# Reading a graphical solution: the Dirac 1S state

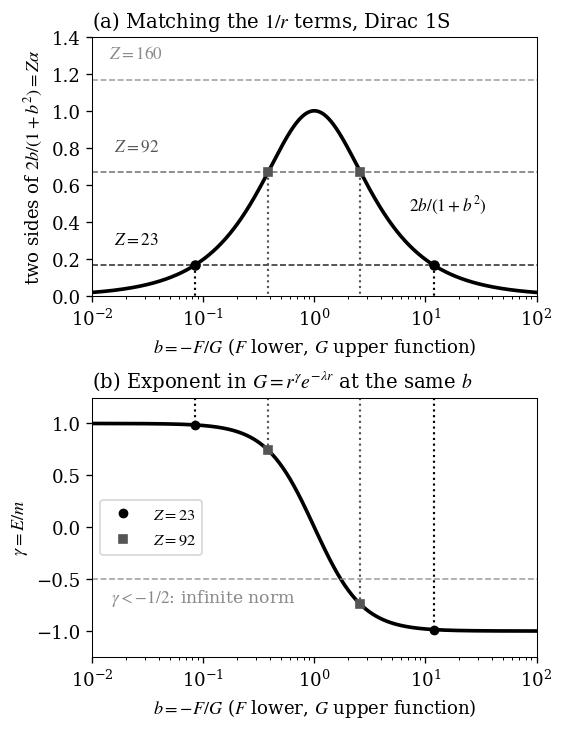

For one electron bound to a point nucleus of charge $Z$, try radial functions $G=r^\gamma e^{-\lambda r}$ and $F=-bG$. The Dirac equation's $1/r$ terms then require $2b/(1+b^2)=Z\alpha$, with $\alpha\approx1/137$.

1. **Find the crossings.** In (a), the curve is the left side of this condition and each dashed line is the right side for one $Z$. Where they meet, $b$ is allowed. Each marked pair sits symmetrically about $b=1$ on the logarithmic axis, so its two values are reciprocals.

2. **Follow the dotted lines down.** Panel (b) gives each candidate's exponent $\gamma$, which is also its energy in units of the rest energy $m$ ($c=1$). Near the nucleus the density integral behaves as $\int r^{2\gamma}dr$. Check which marker of each pair lies below the dashed line: its norm is infinite, so it is discarded.

3. **Test the selection rule.** Start where the curve in (b) meets the dashed line and go straight up to the curve in (a). Multiply the height there by 137: you should get $Z$ near 119. From there up to the peak, both candidates are normalizable, and choosing one takes an extra condition at the origin.

4. **Look for a missing crossing.** The $Z=160$ line gives no real $b$. This limit belongs to the point nucleus; real nuclei have finite size.